# Oxidation-enhanced diffusion during parabolic oxide growth

**Question.** A phosphorus-doped layer lies buried in silicon while an oxide grows on the surface. Oxidation injects silicon self-interstitials, which raise the phosphorus diffusivity from its equilibrium value $D^*$ to $D(t)$. The oxide thickness follows the parabolic law $x_{ox}=\sqrt{Bt}$.

- (a) Derive $D-D^*=A\,(dx_{ox}/dt)^m$ from a balance of interstitials at the interface.
- (b) Find the growth rate as a function of time.
- (c) Find the extra diffusion integral $\Theta(t)=\int_0^t (D-D^*)\,dt'$.
- (d) Find the time law of the averaged enhancement, and the time at which the extra integral equals $D^*t$.
- (e) Confirm (c) by integrating over thickness instead of time.
- (f) Find the broadening of the buried layer.
- (g) Evaluate the results for dry oxidation at 1150 °C with $m=$ 0.5.

## Premises and conventions

1. **Geometry.** The phosphorus concentration $C(y,t)$ depends on one coordinate $y$, normal to the surface and fixed to the silicon lattice. The layer is far enough from both surfaces that the $y$ axis may be extended to the whole line. There $C$ and $\partial C/\partial y$ vanish as $y\to\pm\infty$, even when multiplied by $y$ or $y^2$.
2. **Transport.** The phosphorus flux is $-D\,\partial C/\partial y$. Phosphorus moves by way of interstitials alone, and $D$ is proportional to their concentration $C_I$. With $C_I^*$ the equilibrium concentration,
$$D=D^*\,\frac{C_I}{C_I^*}.$$
$D$ does not depend on $C$.
3. **Uniform supersaturation.** $C_I$ has the same value in the doped layer as at the oxide interface.
4. **Interface balance.** Let $v=dx_{ox}/dt$. Oxidation injects $g$ interstitials per unit volume of oxide grown, which is a flux $gv$. The interface removes excess interstitials at the flux $k\,(C_I-C_I^*)^{1/m}$. The two fluxes balance at each instant, and storage of interstitials in the silicon is left out of the balance.
5. **Constants.** The temperature is constant, and so are $B$, $D^*$, $C_I^*$, $g$ and $k$. All are positive, and $0<m<2$.

Time $t$ is counted from the start of oxidation, with no oxide present at $t=0$ unless stated otherwise.

## (a) The rate law (4 marks)

Premise 4 reads
$$g\,v=k\,(C_I-C_I^*)^{1/m}.$$
Divide by $k$ and raise both sides to the power $m$. Both sides are positive, so this step is unambiguous:
$$C_I-C_I^*=\left(\frac{g\,v}{k}\right)^m .$$
By premise 2,
$$D-D^*=D^*\,\frac{C_I-C_I^*}{C_I^*}=A\,v^m,\qquad A=\frac{D^*}{C_I^*}\left(\frac{g}{k}\right)^m .$$
For $m=1/2$ the removal flux is thus quadratic in the excess concentration.

The unit of $A$ is that of a diffusivity divided by the $m$-th power of a velocity. To avoid fractional powers of units, fix $A$ by the enhancement $\Delta_r$ at a reference growth rate $v_r$:
$$A=\frac{\Delta_r}{v_r^{\,m}},\qquad D-D^*=\Delta_r\left(\frac{v}{v_r}\right)^m .$$

## (b) The growth rate (2 marks)

Square the parabolic law to get $x_{ox}^2=Bt$, and differentiate with respect to time:
$$2x_{ox}\,v=B\quad\Rightarrow\quad v=\frac{B}{2x_{ox}}=\frac{\sqrt B}{2}\,t^{-1/2}.$$
The rate falls as the inverse square root of time. Inserting it into (a) gives the enhancement at time $t$:
$$D(t)-D^*=A\left(\frac{\sqrt B}{2}\right)^m t^{-m/2}.$$

## (c) The extra diffusion integral (4 marks)

The integrand is unbounded as $t\to0$, so the integral is defined as a limit. Start at a time $\varepsilon>0$. For $m\neq2$,
$$\int_\varepsilon^t A\left(\frac{\sqrt B}{2}\right)^m t'^{-m/2}\,dt'
=A\left(\frac{\sqrt B}{2}\right)^m\frac{t^{1-m/2}-\varepsilon^{1-m/2}}{1-m/2}.$$
Now let $\varepsilon\to0$.

- For $m<2$ the exponent $1-m/2$ is positive, so $\varepsilon^{1-m/2}\to0$ and the limit is finite.
- For $m=2$ the integral of $1/t'$ is $\ln(t/\varepsilon)$, which diverges.
- For $m>2$ the exponent is negative, and $\varepsilon^{1-m/2}$ diverges.

The condition $m<2$ is therefore what makes the extra integral finite. Under it,
$$\boxed{\;\Theta(t)=A\left(\frac{\sqrt B}{2}\right)^m\frac{t^{\,1-m/2}}{1-m/2}\;}$$
Since $0<1-m/2<1$, the extra integral keeps growing, but more slowly than in proportion to time.

The part gathered in the first fraction $f$ of the anneal follows at once:
$$\frac{\Theta(ft)}{\Theta(t)}=f^{\,1-m/2}.$$
This share tends to zero with $f$, although the enhancement itself is unbounded at the start.

## (d) The averaged enhancement and the crossover time (4 marks)

Divide $\Theta$ by the elapsed time:
$$\overline{D-D^*}=\frac{\Theta(t)}{t}=\frac{A}{1-m/2}\left(\frac{\sqrt B}{2}\right)^m t^{-m/2}.$$
**The time-averaged enhancement falls as $t^{-m/2}$.** Comparison with the last formula in (b) gives
$$\overline{D-D^*}=\frac{D(t)-D^*}{1-m/2}.$$
The average and the final value share the same power of time. The average is larger by the constant factor $1/(1-m/2)$, because it includes the earlier, faster growth.

In terms of the reference values of (a),
$$\overline{D-D^*}=\frac{\Delta_r}{1-m/2}\left(\frac{1}{2v_r}\sqrt{\frac Bt}\right)^m .$$

The extra integral equals the equilibrium part $D^*t$ when this average equals $D^*$. Set $t=t_c$ and isolate the bracket:
$$\left(\frac{1}{2v_r}\sqrt{\frac{B}{t_c}}\right)^m=\frac{(1-m/2)\,D^*}{\Delta_r}.$$
Raise both sides to the power $-2/m$. The left side becomes $4v_r^2t_c/B$, so
$$t_c=\frac{B}{4v_r^2}\left[\frac{\Delta_r}{(1-m/2)\,D^*}\right]^{2/m}.$$
The average decreases with time. Hence the extra part exceeds the equilibrium part for $t<t_c$ and is smaller than it for $t>t_c$.

## (e) Confirmation by integration over thickness (3 marks)

Let the oxide grow from thickness $x_i$ to $x_f$ under $x_{ox}^2=x_i^2+Bt$. Differentiation again gives $v=B/(2x_{ox})$, so that $dt=(2x/B)\,dx$. The extra integral becomes
$$\Theta=\int_{x_i}^{x_f}A\left(\frac{B}{2x}\right)^m\frac{2x}{B}\,dx
=A\left(\frac B2\right)^{m-1}\int_{x_i}^{x_f}x^{1-m}\,dx .$$
Since $m<2$, the power $x^{1-m}$ integrates to $x^{2-m}/(2-m)$:
$$\Theta=A\left(\frac B2\right)^{m-1}\frac{x_f^{\,2-m}-x_i^{\,2-m}}{2-m}.$$
For a surface that starts bare, put $x_i=0$ and $x_f=\sqrt{Bt}$. Then $x_f^{2-m}=(Bt)^{1-m/2}$, and $2-m=2(1-m/2)$. Collect the factors:

- powers of $B$: $(m-1)+(1-m/2)=m/2$;
- powers of 2: $(1-m)-1=-m$.

The result is
$$\Theta=A\,\frac{B^{m/2}}{2^m}\,\frac{t^{1-m/2}}{1-m/2},$$
which agrees with (c).

The thickness form also covers an oxide present at the start. For the same duration, $\sqrt{x_i^2+Bt}$ exceeds $\sqrt{Bt}$ at each instant. The growth rate is then lower, and since $m>0$ the extra integral is smaller than for a bare surface.

## (f) Broadening of the buried layer (4 marks)

By premises 2 and 3, $D$ depends on time but not on position. Conservation of phosphorus then gives, for $t>0$,
$$\frac{\partial C}{\partial t}=D(t)\,\frac{\partial^2C}{\partial y^2}.$$
Let $N=\int C\,dy$ be the dose per unit area, $y_0$ the mean position, and $\sigma^2$ the variance of the profile. All boundary terms below vanish by premise 1.

*Dose.* Integrate the diffusion equation over $y$:
$$\frac{dN}{dt}=D\left[\frac{\partial C}{\partial y}\right]_{-\infty}^{\infty}=0 .$$

*Mean position.* Multiply by $y$ and integrate by parts:
$$\frac{d(Ny_0)}{dt}=D\left[y\,\frac{\partial C}{\partial y}-C\right]_{-\infty}^{\infty}=0 .$$
So $N$ and $y_0$ are both constant.

*Variance.* Multiply by $(y-y_0)^2$ and integrate by parts twice:
$$\frac{d(N\sigma^2)}{dt}=D\left[(y-y_0)^2\frac{\partial C}{\partial y}-2(y-y_0)\,C\right]_{-\infty}^{\infty}+2D\int_{-\infty}^{\infty}C\,dy=2DN .$$
Hence $d\sigma^2/dt=2D(t)$. Integrate from $\varepsilon$ to $t$ and let $\varepsilon\to0$, where the profile tends to its initial form with variance $\sigma_0^2$. The integral of $D$ converges by (c), and
$$\sigma^2(t)=\sigma_0^2+2D^*t+2\Theta(t).$$
This holds for any initial profile that meets premise 1.

If the initial profile is Gaussian, it stays Gaussian. To see this, take
$$C=\frac{N}{\sqrt{2\pi\sigma^2}}\exp\!\left[-\frac{(y-y_0)^2}{2\sigma^2}\right].$$
Differentiation shows that
$$\frac{\partial C}{\partial(\sigma^2)}=\frac12\,\frac{\partial^2C}{\partial y^2}
=\frac{C}{2}\left[\frac{(y-y_0)^2}{\sigma^4}-\frac{1}{\sigma^2}\right].$$
Multiplication by $d\sigma^2/dt=2D$ reproduces the diffusion equation. The peak concentration is $N/\sqrt{2\pi\sigma^2}$, so it falls by the factor $\sigma_0/\sigma$.

## (g) Numerical illustration (4 marks)

**Data.** The dry oxidation runs at 1150 °C with $m=$ 0.5, on a surface that is bare at the start. The phosphorus layer is Gaussian with initial standard deviation $\sigma_0=$ 200 nm. The main anneal lasts 3600 s, and an anneal of 14400 s serves to show the time law.

The temperature enters through the constants of the model, which are assumed for this temperature:

- equilibrium diffusivity $D^*=$ 4 × 10⁻¹³ cm²/s (assumed);
- parabolic constant $B=$ 10⁻¹³ cm²/s (assumed);
- enhancement $\Delta_r=$ 2 × 10⁻¹³ cm²/s (assumed) at the reference rate $v_r=$ 0.03 nm/s (assumed).

**Growth and enhancement.** The formulas of (b), (c) and (d) give:

| Quantity | after 3600 s | after 14400 s |
|---|---|---|
| $x_{ox}$ (nm) | 190 | 379 |
| $v$ (nm/s) | 0.0264 | 0.0132 |
| $D-D^*$ (cm²/s) | 1.87 × 10⁻¹³ | 1.33 × 10⁻¹³ |
| $\overline{D-D^*}$ (cm²/s) | 2.50 × 10⁻¹³ | 1.77 × 10⁻¹³ |
| $\Theta$ (cm²) | 9.00 × 10⁻¹⁰ | 2.54 × 10⁻⁹ |

Between the two times the averaged enhancement changes by the factor 0.707, which is $4^{-m/2}$. The extra integral grows by the factor 2.83, which is $4^{1-m/2}$.

At the end of the main anneal the model has an interstitial supersaturation of $C_I/C_I^*=D/D^*=$ 1.47. The first hundredth of the anneal supplies 3.16 % of $\Theta$.

**Crossover.** The formula of (d) gives $t_c=$ 549 s. The main anneal is longer than this, so its extra integral is smaller than the equilibrium part $D^*t=$ 1.44 × 10⁻⁹ cm².

The plot below shows the averaged enhancement $\overline{D-D^*}$ and the enhancement $D(t)-D^*$ against oxidation time on logarithmic axes, for $m=$ 0.5 and the constants listed under the data. Both fall as parallel straight lines, with the average above the current value by the constant factor $1/(1-m/2)=$ 1.33. The average crosses the level $D^*$ at $t_c$, where the extra and equilibrium parts of the diffusion integral are equal.

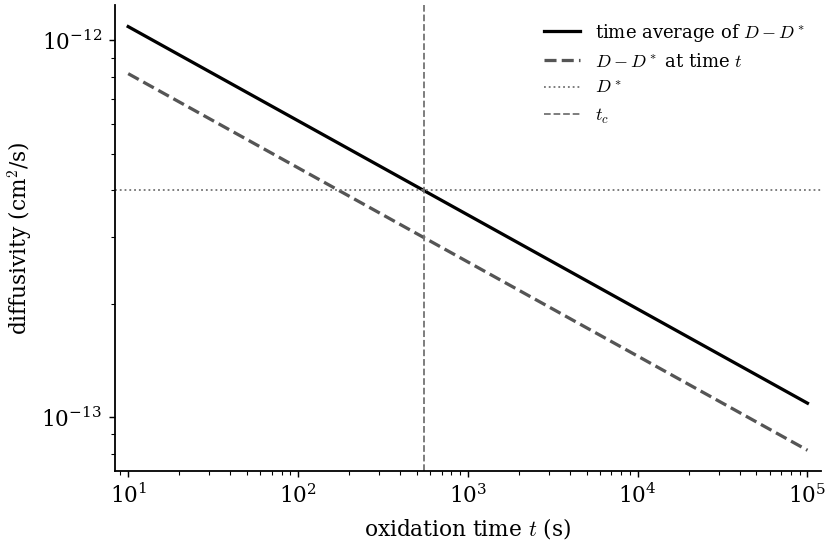

**Broadening.** For the main anneal, (f) gives
$$\sigma=\sqrt{\sigma_0^2+2D^*t+2\Theta}$$
with the value 713 nm. With $\Theta=0$, the same time and temperature give 573 nm. The peak concentration falls to 0.281 of its initial value with oxidation, and to 0.349 without it.

**Result.** In this model, oxidation for 3600 s raises the time-averaged phosphorus diffusivity from 4 × 10⁻¹³ cm²/s to 6.50 × 10⁻¹³ cm²/s and widens the buried layer by a further 140 nm in standard deviation.